# Scaling inequalities, the adiabatic connection, and LYP at large reduced gradient

**Conventions.** Hartree atomic units are used. The operator $\hat T$ is the kinetic energy of $N$ electrons and $\hat V$ is their Coulomb repulsion. For a density $n$ and a coupling strength $\lambda\ge 0$, let $\Psi_\lambda$ be the antisymmetric state that minimizes $\langle\hat T+\lambda\hat V\rangle$ among all normalized states with density $n$. These minimizers are assumed to exist and to be unique up to a phase. Write

$$T_\lambda=\langle\Psi_\lambda|\hat T|\Psi_\lambda\rangle,\qquad V_\lambda=\langle\Psi_\lambda|\hat V|\Psi_\lambda\rangle,\qquad F_\lambda=T_\lambda+\lambda V_\lambda .$$

At full coupling, $T[n]=T_1$ and $V_{ee}[n]=V_1$. At zero coupling, $T_s[n]=T_0$ and $V_0=U[n]+E_x[n]$, where $U$ is the Hartree energy. The correlation energy and its kinetic part are

$$E_c[n]=F_1-T_0-V_0,\qquad T_c[n]=T_1-T_0 .$$

The uniformly scaled density is $n_g(\mathbf r)=g^3n(g\mathbf r)$ with $g>0$. It holds the same $N$ electrons, compressed when $g>1$.

At each **Predict** line, cover what follows and write down your answer first.

## Problem 1. Scale a state

Let $\Psi_g(\mathbf r_1,\dots)=g^{3N/2}\,\Psi(g\mathbf r_1,\dots)$, where $\Psi$ has density $n$. Find its density, kinetic energy and repulsion. Then bound $T[n_g]+V_{ee}[n_g]$ from above.

**Predict:** which of the two energies grows faster under compression?

**Solution.** Substituting $\mathbf r_i'=g\mathbf r_i$ in the integrals shows that $\Psi_g$ is normalized and has density $n_g$. Each of the two derivatives in $\hat T$ brings a factor $g$, and $1/r_{12}$ brings one factor $g$:

$$\langle\Psi_g|\hat T|\Psi_g\rangle=g^2\langle\Psi|\hat T|\Psi\rangle,\qquad \langle\Psi_g|\hat V|\Psi_g\rangle=g\,\langle\Psi|\hat V|\Psi\rangle .$$

The kinetic energy grows faster. Now scale the minimizer $\Psi_1$ of $n$. The result is an allowed trial state for $n_g$, so

$$T[n_g]+V_{ee}[n_g]\le g^2T[n]+gV_{ee}[n].\tag{1}$$

## Problem 2. Separate the two energies

Inequality (1) bounds a sum. Obtain one inequality for $T$ and one for $V_{ee}$.

**Predict:** what second inequality is available without any new physics?

**Solution.** Scaling $n_g$ by $1/g$ returns $n$. Applying (1) to that step gives

$$T[n]+V_{ee}[n]\le g^{-2}T[n_g]+g^{-1}V_{ee}[n_g].\tag{2}$$

Multiply (2) by $g^2$ and add it to (1). Both kinetic terms cancel:

$$(g-1)\left(V_{ee}[n_g]-gV_{ee}[n]\right)\ge 0 .$$

Multiply (2) by $g$ instead and add it to (1). Both repulsion terms cancel:

$$\frac{g-1}{g}\left(g^2T[n]-T[n_g]\right)\ge 0 .$$

For $g>1$ this means

$$T[n_g]\le g^2T[n],\qquad V_{ee}[n_g]\ge g\,V_{ee}[n].$$

For $g<1$ the factor $g-1$ is negative and both inequalities reverse.

## Problem 3. Turn on the repulsion at fixed density

Define $W_\lambda=V_\lambda-U$. Show that $W_\lambda$ does not increase with $\lambda$, and write $E_c$ as an integral over $\lambda$.

**Predict:** as repulsion costs more, does the minimizing state accept more of it or less?

**Solution.** Take $\lambda<\mu$. Each minimizer serves as a trial state for the other coupling:

$$T_\lambda+\lambda V_\lambda\le T_\mu+\lambda V_\mu,\qquad T_\mu+\mu V_\mu\le T_\lambda+\mu V_\lambda .$$

Their sum is $(\mu-\lambda)(V_\mu-V_\lambda)\le0$. Since $U$ depends on the density alone, which is fixed,

$$W_\mu\le W_\lambda\quad(\mu>\lambda),\qquad\text{so}\quad \frac{dW_\lambda}{d\lambda}\le 0$$

wherever the derivative exists. The state accepts no more repulsion than before.

The same two inequalities can be rearranged as

$$(\mu-\lambda)V_\mu\le F_\mu-F_\lambda\le(\mu-\lambda)V_\lambda .$$

Divide $[0,1]$ into small steps and add these bounds. Because $V_\lambda$ is monotonic, the upper and lower sums share one limit, which gives $F_1-F_0=\int_0^1V_\lambda\,d\lambda$. With $F_0=T_0$,

$$E_c[n]=\int_0^1\left(W_\lambda-W_0\right)d\lambda\le 0,\qquad W_0=E_x[n].\tag{3}$$

## Problem 4. Exchange coupling for scale

Express $E_c[n_g]$ through the states $\Psi_\lambda$ of the unscaled density. Then find how $E_c[n_g]/g$ depends on $g$.

**Predict:** does compression act like a stronger coupling or a weaker one?

**Solution.** By Problem 1,

$$\langle\Psi_g|\hat T+\hat V|\Psi_g\rangle=g^2\,\langle\Psi|\hat T+g^{-1}\hat V|\Psi\rangle .$$

Scaling maps the states with density $n$ one-to-one onto those with density $n_g$. The minimizer for $n_g$ is therefore the scaled $\Psi_\lambda$ with $\lambda=1/g$. Compression acts like a weaker coupling.

The zero-coupling state scales too, so $T_s[n_g]=g^2T_0$, and its repulsion becomes $gV_0$. Subtract these and apply the integral of Problem 3 up to $\lambda=1/g$:

$$\frac{E_c[n_g]}{g}=\frac1\lambda\int_0^{\lambda}\left(W_{\lambda'}-W_0\right)d\lambda',\qquad \lambda=\frac1g.\tag{4}$$

The right side is the mean of a non-increasing function over $[0,\lambda]$. Such a mean cannot rise when $\lambda$ grows, so it cannot fall when $g$ grows. Comparing $g$ with 1 gives

$$E_c[n_g]\ge g\,E_c[n]\quad(g>1),\qquad E_c[n_g]\le g\,E_c[n]\quad(g<1).\tag{5}$$

For the slope, let $D=F_\lambda-T_0-\lambda V_0$, so that (4) reads $E_c[n_g]/g=D/\lambda$. Where $V_\lambda$ is continuous, $dD/d\lambda=V_\lambda-V_0$. Then

$$\frac{d}{d\lambda}\frac D\lambda=\frac{\lambda(V_\lambda-V_0)-D}{\lambda^2}=-\frac{T_\lambda-T_0}{\lambda^2}.$$

Using $d\lambda/dg=-\lambda^2$ and $T_c[n_g]=g^2(T_\lambda-T_0)$,

$$\frac{d}{dg}\frac{E_c[n_g]}{g}=\frac{T_c[n_g]}{g^2}\ge0.\tag{6}$$

The sign follows because $\Psi_0$ has the lowest kinetic energy at density $n$.

## Problem 5. Translate the result for a GGA

Consider a spin-unpolarized generalized gradient approximation

$$E_c[n]=\int n\,\varepsilon_x(n)\,F_c(r_s,s)\,d^3r,$$

with

$$\varepsilon_x=-\frac{A}{x},\quad A=\frac34\left(\frac3\pi\right)^{1/3},\quad x=n^{-1/3}=\left(\frac{4\pi}3\right)^{1/3}r_s,\quad s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}} .$$

Which property of $F_c$ guarantees that $E_c[n_g]/g$ does not decrease with $g$?

**Predict:** which of $r_s$ and $s$ changes under uniform scaling?

**Solution.** At corresponding points $r_s$ becomes $r_s/g$. In $s$ the gradient gains $g^4$ and so does $n^{4/3}$, so $s$ is unchanged. Since $\varepsilon_x$ gains one factor $g$,

$$\frac{E_c[n_g]}g=\int n\,\varepsilon_x(n)\,F_c(r_s/g,s)\,d^3r .$$

Differentiate under the integral, assuming that this is permitted:

$$\frac{d}{dg}\frac{E_c[n_g]}g=\int n\,|\varepsilon_x|\,\frac{r_s}{g^2}\,\left.\frac{\partial F_c(r,s)}{\partial r}\right|_{r=r_s/g}d^3r .$$

The minus sign of $\varepsilon_x$ has cancelled the minus sign from $d(r_s/g)/dg$. Hence $\partial F_c/\partial r_s\ge0$ at every $(r_s,s)$ is **sufficient** for the monotonicity in (6). A negative slope in some region leaves the integral's sign open, because other regions can compensate. Such a region is a warning, and a density must then be found that turns it into a violation.

## Problem 6. Read the warning in LYP

For a spin-unpolarized density, the Lee–Yang–Parr (LYP) functional in its gradient-only form is

$$E_c^{\rm LYP}=-a\int\frac{n}{1+dx}\left\{1+b\,e^{-cx}\left[\frac{3K}{10}-\frac{3+7\delta}{72}\,\frac{|\nabla n|^2}{n^{8/3}}\right]\right\}d^3r,$$

$$K=(3\pi^2)^{2/3},\qquad \delta(x)=cx+\frac{dx}{1+dx}.$$

Its defining parameters are $a=$ 0.04918, $b=$ 0.132, $c=$ 0.2533 and $d=$ 0.349. Find $F_c$ and study it at fixed large $s$.

**Predict:** does the gradient term make the correlation energy more negative or less negative?

**Solution.** Insert $|\nabla n|^2=4Ks^2n^{8/3}$ and divide the energy per electron by $\varepsilon_x=-A/x$:

$$F_c^{\rm LYP}=\frac{a\,x}{A(1+dx)}\left\{1+bK e^{-cx}\left[\frac3{10}-\frac{(3+7\delta)s^2}{18}\right]\right\}.$$

The gradient term lowers $F_c$, which makes the energy less negative. The factor $F_c$ is negative, and the local energy contribution positive, when $s>s_0(x)$ with

$$s_0^2(x)=\frac{18}{3+7\delta}\left[\frac3{10}+\frac{e^{cx}}{bK}\right].$$

**Predict:** fix $s$ above $s_0(0)$ and let $r_s$ grow from zero. What path does $F_c$ take?

Near $x=0$ the initial slope is

$$\left.\frac{\partial F_c}{\partial x}\right|_{x=0}=\frac aA\left[1+bK\left(\frac3{10}-\frac{s^2}6\right)\right].$$

This is negative for $s>s_0(0)=$ 2.56. As $x\to\infty$, the exponential removes the gradient term and $F_c\to a/(Ad)=$ 0.191. The curve therefore starts at zero, falls below it, and later climbs to a positive limit.

| $r_s$ | $F_c$ at $s=0$ | $F_c$ at $s=4$ |
|---|---|---|
| 0.1 | 0.0139 | −0.0262 |
| 1 | 0.0860 | −0.344 |
| 5 | 0.148 | −0.313 |
| 20 | 0.175 | 0.172 |

The $s=0$ column rises throughout. The $s=4$ column first falls, so LYP fails the sufficient condition of Problem 5.

## Problem 7. Turn the warning into a violation

Two electrons sit in a flat quantum dot inside a thin semiconductor channel. The model has one isotropic parabolic band and a uniform permittivity. The effective mass is assumed to be 0.05 electron masses and the relative permittivity is assumed to be 13. The spin-unpolarized density is taken as

$$n=\frac{2}{\pi^{3/2}L^2w}\exp\left(-\frac{X^2+Y^2}{L^2}-\frac{Z^2}{w^2}\right),$$

with assumed lengths $w=$ 1.5 nm and $L=$ 7.5 nm. Does LYP obey $E_c\le0$ and inequality (5) for this density?

**Solution.** Measure lengths in the effective Bohr radius $a^*=\epsilon_r a_0/m^*$, with $m^*$ in electron masses. Here $a^*$ is 13.8 nm. Measure energies in the effective hartree $E_h^*=m^*E_h/\epsilon_r^2$, which is 8.05 meV. In these units the Hamiltonian has the atomic-unit form, so Problems 1 to 5 apply. LYP is evaluated in the same units.

**Reduce the integral.** Set $X=Lu_x$, $Y=Lu_y$, $Z=wu_z$. The density then depends on $u=|\mathbf u|$ alone. LYP is linear in $|\nabla n|^2$, so this quantity may be averaged over the directions of $\mathbf u$:

$$\overline{|\nabla n|^2}=\frac{4n^2u^2}{3}\left(\frac2{L^2}+\frac1{w^2}\right).$$

Let $q=L/w$ and $Q=q^{4/3}+2q^{-2/3}$. For the density scaled by $g$,

$$E_c^{\rm LYP}[n_g]=-\frac{8a}{\sqrt\pi}\int_0^\infty\frac{u^2e^{-u^2}}{1+dy}\left\{1+be^{-cy}\left[\frac{3K}{10}-\frac{3+7\delta(y)}{72}\,P\,u^2e^{2u^2/3}\right]\right\}du,$$

$$y=\frac{x_0}{g}e^{u^2/3},\qquad x_0=\left(\frac{\pi^{3/2}L^2w}{2}\right)^{1/3},\qquad P=\frac{4\pi}{3}\,2^{-2/3}\,Q .$$

**Predict:** what happens to $E_c^{\rm LYP}[n_g]$ when $g\to\infty$?

**Take the high-density limit.** At fixed $u$, $y\to0$. Since $\delta(y)\le1+cy$, we have $3+7\delta\le10(1+cy)\le10e^{cy}$. The gradient part of the integrand is thus bounded by a constant times $u^4e^{-u^2/3}$, which is integrable. By dominated convergence the limit may be taken inside the integral. With $\frac4{\sqrt\pi}\int_0^\infty u^4e^{-u^2/3}du=\frac{27\sqrt3}{2}$,

$$C=\lim_{g\to\infty}E_c^{\rm LYP}[n_g]=-2a\left[1+\frac{3bK}{10}-\frac{3\sqrt3\,\pi}{4}\,2^{-2/3}\,b\,Q\right].$$

The limit is a constant that depends on shape but not on size. For $q>1$, $Q$ increases with $q$, and $C$ becomes positive beyond $q=$ 2.21. The dot has $q=$ 5.00, which gives $C=$ 0.173 $E_h^*$.

**Predict:** why does a positive $C$ already contradict (5)?

For large $g$, both $E_c^{\rm LYP}[n_g]$ and $E_c^{\rm LYP}[n_{2g}]$ approach $C$. Inequality (5), applied to a doubling of the scale, would require $C\ge2C$. That is false for $C>0$.

**Check the dot at its own size.** Integration gives

- for the dot itself, $E_c^{\rm LYP}[n]=$ 0.100 $E_h^*$, or 0.807 meV;
- for the dot with all lengths halved, $E_c^{\rm LYP}[n_2]=$ 0.144 $E_h^*$.

The first value is positive, whereas (3) requires $E_c\le0$. The second is smaller than twice the first, 0.200 $E_h^*$, whereas (5) requires it to be at least that large. Between $g=1$ and $g=2$ the ratio $E_c^{\rm LYP}[n_g]/g$ has fallen. Through (6), LYP then implies a negative $T_c$ somewhere in that interval.

Unlike a round density with the same peak value, the flat dot has a ratio $E_c^{\rm LYP}[n_g]/g$ that rises above zero, passes a maximum and then falls as $g$ grows; the round density's ratio stays negative and keeps rising. The ratio is plotted against $g$ for the dot's lengths $L=$ 7.5 nm and $w=$ 1.5 nm and for $L=w=$ 4.39 nm, with the effective mass held at 0.05 electron masses and the relative permittivity at 13.

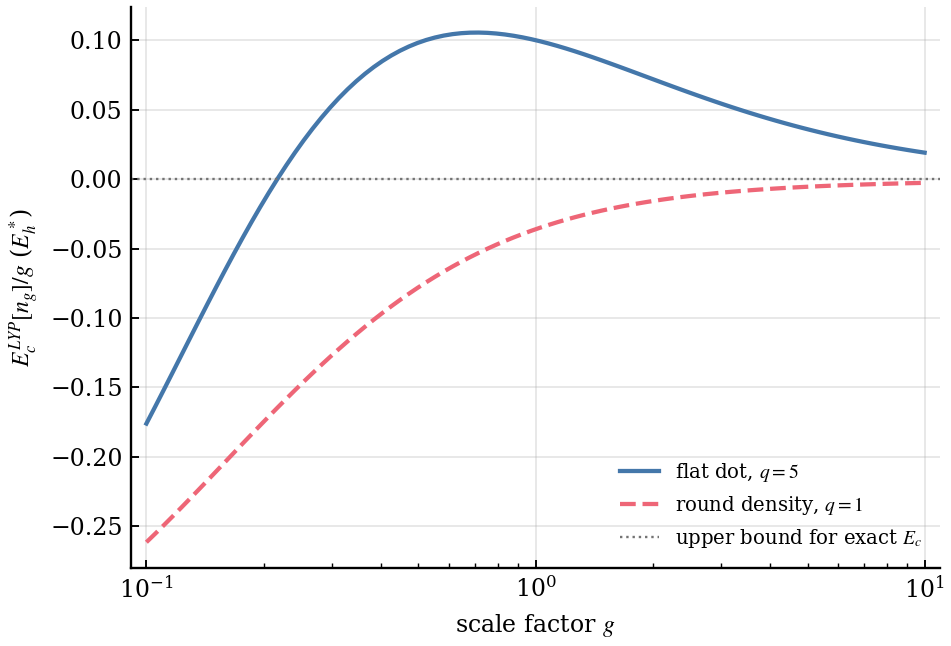

The large-gradient region is present in this density. On the $Z$ axis at $Z=2w$, the reduced gradient is $s=$ 10.1, while the sign change of $F_c$ at the local density lies at $s_0=$ 1.78. For this flat dot the positive contributions outweigh the negative ones, and the local warning of Problem 6 becomes a violation of both $E_c\le0$ and the scaling inequality.